Actinometry and the corona line-ratio relation, with two Cu I lines as an electron thermometer

QUESTION

A plasma contains atoms X of unknown density n_X and reference atoms R of known density n_R. One emission line of each is recorded.
(a) Find the signal of one line when electrons excite its upper level directly from the ground state.
(b) Find the signal ratio and solve it for n_X.
(c) For Maxwellian electrons, find the condition under which the ratio of excitation coefficients is a constant times exp[−(E_X − E_R)/k_BT_e].
(d) Include excitation by dissociation of a molecule X₂.
(e) Adapt the relation to two lines of one atom when the first transition feeds the upper level of the second.
(f) Find the electron temperature of a model copper vapour plasma from its lines at 510 nm and 521 nm.

PREMISES AND CONVENTIONS

P1. Electron density n_e, electron temperature T_e and all gas densities are uniform in the observed volume and constant in time. Both lines are recorded from this same volume.

P2. An emitting level is filled by electron impact on ground-state atoms. Stepwise excitation, recombination and energy transfer between heavy particles are excluded. Dissociative excitation enters in (d) and radiative cascade in (e).

P3. A level u decays by spontaneous emission to lower levels m with Einstein coefficients A_um, and by collisions with atoms and molecules q with quenching coefficients k_q. Loss of excited atoms by electron collisions is excluded. Reabsorption on a branch u→m is described by a given escape factor g_um, with 0 < g_um ≤ 1, so that the net radiative loss on that branch is g_um A_um n_u. The recorded lines are not reabsorbed: g = 1 for them.

P4. Emission is isotropic and unpolarised. The signal I is a photon count rate, background subtracted. The factor C converts the photon emission rate per volume into I; it contains the observed volume, the solid angle, the transmission and the detector yield. If I is a power instead, C also contains the photon energy.

P5. The motion of the atoms is neglected, so the collision speed is the electron speed v and the collision energy is E = m_e v²/2.

Abbreviation: Θ = k_BT_e, an energy. The letter k with any other index is a rate coefficient (volume per time).

SOLUTION

(a) Signal of one line

Electrons fill level u of species X at the rate n_e k_X n_X per volume. By P3 the total loss frequency of the level is

W_u = Σ_m g_um A_um + Σ_q k_q n_q.

The balance of gain and loss is therefore

dn_u/dt = n_e k_X n_X − W_u n_u.

In the steady state the left side is zero, which gives

n_u = n_e k_X n_X / W_u.

The recorded line u→l emits A_ul n_u photons per volume and time. With the photon yield

a_X = A_ul / W_u = A_ul / (Σ_m g_um A_um + Σ_q k_q n_q),

the signal is

I_X = C_X a_X n_e k_X n_X.   (1)

The meaning of a_X follows from the decay of one excitation. It survives to time t with probability exp(−W_u t), so the expected number of photons it emits on the recorded line is

∫₀^∞ A_ul exp(−W_u t) dt = A_ul / W_u = a_X.

When every escape factor is 1, the first sum in the denominator is the plain sum of the Einstein coefficients.

(b) Actinometric relation

Equation (1) holds for R with its own C_R, a_R, k_R and n_R. By P1 the electron density is the same in both signals, so it cancels on division:

I_X/I_R = (C_X/C_R) (k_X/k_R) (a_X/a_R) (n_X/n_R).   (2)

Solved for the unknown density, this is

n_X = n_R (I_X/I_R) (C_R a_R k_R) / (C_X a_X k_X).   (3)

By P3 the yields a_X and a_R do not contain n_e either, so n_e need not be known.

(c) Ratio of excitation coefficients

The Maxwellian energy distribution, normalised to 1, is

f(E) = (2/√π) Θ^(−3/2) √E exp(−E/Θ).

The rate coefficient of a process j with threshold E_j and cross-section σ_j is the mean of σ_j v. With v = √(2E/m_e),

k_j = ∫ σ_j(E) √(2E/m_e) f(E) dE
    = √(8/(πm_e)) Θ^(−3/2) ∫ E σ_j(E) exp(−E/Θ) dE,

where the integrals run from E_j to ∞. Introduce the excess energy ε = E − E_j and the function

F_j(ε) = (E_j + ε) σ_j(E_j + ε).

The threshold then leaves the integral as a factor:

k_j = √(8/(πm_e)) Θ^(−3/2) exp(−E_j/Θ) ∫₀^∞ F_j(ε) exp(−ε/Θ) dε.   (4)

Suppose that F_X(ε) = r F_R(ε) at every ε, with r a constant. The prefactors and the integrals cancel in the ratio, leaving

k_X/k_R = r exp[−(E_X − E_R)/Θ].   (5)

The condition is also necessary if (5) is to hold at every Θ. In that case the Laplace transforms of F_X and rF_R, taken at the variable 1/Θ, are equal, and by the uniqueness theorem for Laplace transforms the two functions agree almost everywhere. The required similarity therefore concerns the product Eσ(E) as a function of excess energy.

A cross-section that meets the condition is

σ_j(E) = s_j (1 − E_j/E) for E > E_j, and zero below.   (6)

Here F_j = s_j ε, and ∫₀^∞ ε exp(−ε/Θ) dε = Θ², so (4) gives

k_j = s_j √(8Θ/(πm_e)) exp(−E_j/Θ),   r = s_X/s_R.

A different result follows when σ itself, rather than Eσ, has the same shape in ε. Take a step, σ_j = s_j for E > E_j. Now F_j = s_j (E_j + ε), and the integral in (4) is s_j (E_jΘ + Θ²). Hence

k_X/k_R = (s_X/s_R) [(E_X + Θ)/(E_R + Θ)] exp[−(E_X − E_R)/Θ].   (7)

For E_X > E_R the square bracket lies between 1 and E_X/E_R, because it falls steadily from E_X/E_R at Θ = 0 towards 1 as Θ → ∞.

The temperature sensitivity of (5) is

d ln(k_X/k_R) / d ln Θ = (E_X − E_R)/Θ.   (8)

Under the condition for (5), a pair with E_X = E_R makes the density in (3) independent of T_e. If instead n_X/n_R, r and the factors C and a in (2) are known, a pair with E_X ≠ E_R makes the line ratio a thermometer, because (2) then gives k_X/k_R and (5) gives Θ.

(d) Dissociative excitation

Let electron impact on X₂ also produce atoms in level u. Define k_diss so that n_e k_diss n_X2 is the number of such atoms formed per volume and time; an event that forms two of them counts twice. Assume that these atoms have the same loss frequency W_u and the same detection factor C_X as those excited directly. The gain term in (a) becomes n_e (k_X n_X + k_diss n_X2), and the same steps give

I_X/I_R = (C_X a_X)/(C_R a_R) · (k_X n_X + k_diss n_X2)/(k_R n_R).   (9)

If (3) is applied to this signal, it returns the apparent density

n_app = n_X + (k_diss/k_X) n_X2.   (10)

The true density is found by subtracting the last term.

For X₂ in its ground state with bond energy D, energy conservation requires at least D + E_X to form one excited and one ground-state atom. Thus E_diss − E_X ≥ D > 0. If F_diss is also proportional to F_X, equation (5) applies to k_diss/k_X, and by (8) the molecular contribution per X₂ molecule, relative to k_X, increases with T_e.

(e) Two lines of one atom with a cascade

Let both upper levels, p and d, be excited from the same ground state of density n₀. Line 1 starts from p. Line 2 goes from d to p, so every photon of line 2 leaves one atom in p. Let J₁ and J₂ be the photon emission rates per volume. The steady-state balances are

W_d n_d = n_e k_d n₀,
W_p n_p = n_e k_p n₀ + J₂.

With J₂ = A₂ n_d, J₁ = A₁ n_p, a_d = A₂/W_d and a_p = A₁/W_p, they become

J₂/a_d = n_e k_d n₀,
J₁/a_p = n_e k_p n₀ + J₂.

Subtract J₂ in the second equation and divide the first by the result. Both n_e and n₀ cancel:

K ≡ k_d/k_p = (J₂/a_d) / (J₁/a_p − J₂).   (11)

If the cascade term J₂ in the denominator is dropped, (11) becomes J₂/J₁ = (k_d/k_p)(a_d/a_p). This is (2) for equal ground-state densities, after the signals have been divided by their detection factors.

With cross-sections (6), r = s_d/s_p and ΔE = E_d − E_p, equation (5) gives K = r exp(−ΔE/Θ). For 0 < K < r the temperature follows as

Θ = ΔE / ln(r/K).   (12)

Differentiation of (12) at fixed ΔE gives the error relation

δΘ/Θ = (Θ/ΔE) (δK/K − δr/r).   (13)

(f) Numerical illustration: model copper vapour plasma

Level scheme. The model assumes that the 510 nm line is line 1 and the 521 nm line is line 2 of part (e). The wavelengths are taken as vacuum values. Since line 2 joins d to p, its photon energy fixes the difference of the excitation energies:

ΔE = hc/λ₂ = 2.38 eV.

The energy of p above the ground state is assumed to be E_p = 3.8 eV, so E_d = E_p + ΔE = 6.18 eV. Line 1 ends at E_p − hc/λ₁ = 1.37 eV, which is an excited level.

Loss frequencies. The following values are assumed:
A₁ = 2 × 10⁶ s⁻¹ for line 1;
A₂ = 8 × 10⁷ s⁻¹ for line 2, the sole radiative branch of d in the model;
A₀ = 10⁸ s⁻¹ for the branch from p to the ground state, with escape factor g = 0.01;
Q = 10⁶ s⁻¹ for the total quenching frequency Σ_q k_q n_q of each level.

The photon yields are then

a_p = A₁/(A₁ + gA₀ + Q) = 0.500,
a_d = A₂/(A₂ + Q) = 0.988.

Cross-sections. Both levels follow (6), with an assumed ratio r = s_d/s_p = 0.2.

Readings. In equal counting times the detector gives N₁ = 50000 counts on line 1 and N₂ = 4200 counts on line 2, background subtracted. The calibration gives C₂/C₁ = 1.1. These readings are made up for the exercise.

Step 1. The ratio of emission rates is

y = J₂/J₁ = (N₂/N₁)/(C₂/C₁) = 0.0764.

Step 2. Division of numerator and denominator of (11) by J₁ gives

K = (y/a_d)/(1/a_p − y) = 0.0402.

This is smaller than r, as (12) requires.

Step 3. Equation (12) gives

k_BT_e = ΔE/ln(r/K) = 1.48 eV,   T_e = 1.72 × 10⁴ K.

Effect of the cascade. The fraction of the filling of p supplied by line 2 is J₂/(J₁/a_p) = a_p y = 0.0382. If it were ignored, the coefficient ratio would be y a_p/a_d = 0.0387, and (12) would return the lower value k_BT_e = 1.45 eV.

Effect of the cross-section shape. Keep K and r, but replace (6) by step cross-sections. Equation (7) then requires

K = r [(E_d + Θ)/(E_p + Θ)] exp(−ΔE/Θ).

The logarithm of the right side has the derivative ΔE {1/Θ² − 1/[(E_d + Θ)(E_p + Θ)]}. It is positive, because both factors in the last denominator exceed Θ, so there is at most one root. The numerical root is k_BT_e = 1.19 eV. It lies below the value of step 3 because the square bracket exceeds 1 and a smaller exponential must compensate for it.

Cross-sections (6) and step cross-sections are compared here through the ratio K that each gives as a function of k_BT_e, with r = 0.2, E_p = 3.8 eV and ΔE = 2.38 eV held fixed. The step curve lies higher throughout the plotted range, so it reaches the value K = 0.0402 of step 2 already at 1.19 eV, whereas the curve for (6) reaches it at 1.48 eV.

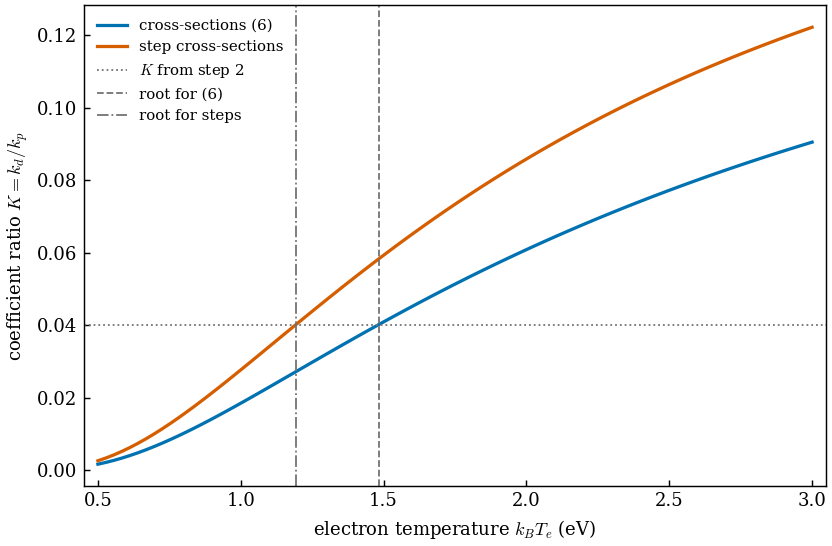

Error transfer. For cross-sections (6) the factor in (13) is Θ/ΔE = 0.623. A small relative error in r is therefore multiplied by this factor and enters T_e with the opposite sign.

Result: with cross-sections (6) and the cascade included, the model plasma has k_BT_e = 1.48 eV. The value belongs to the model defined by the assumed parameters above.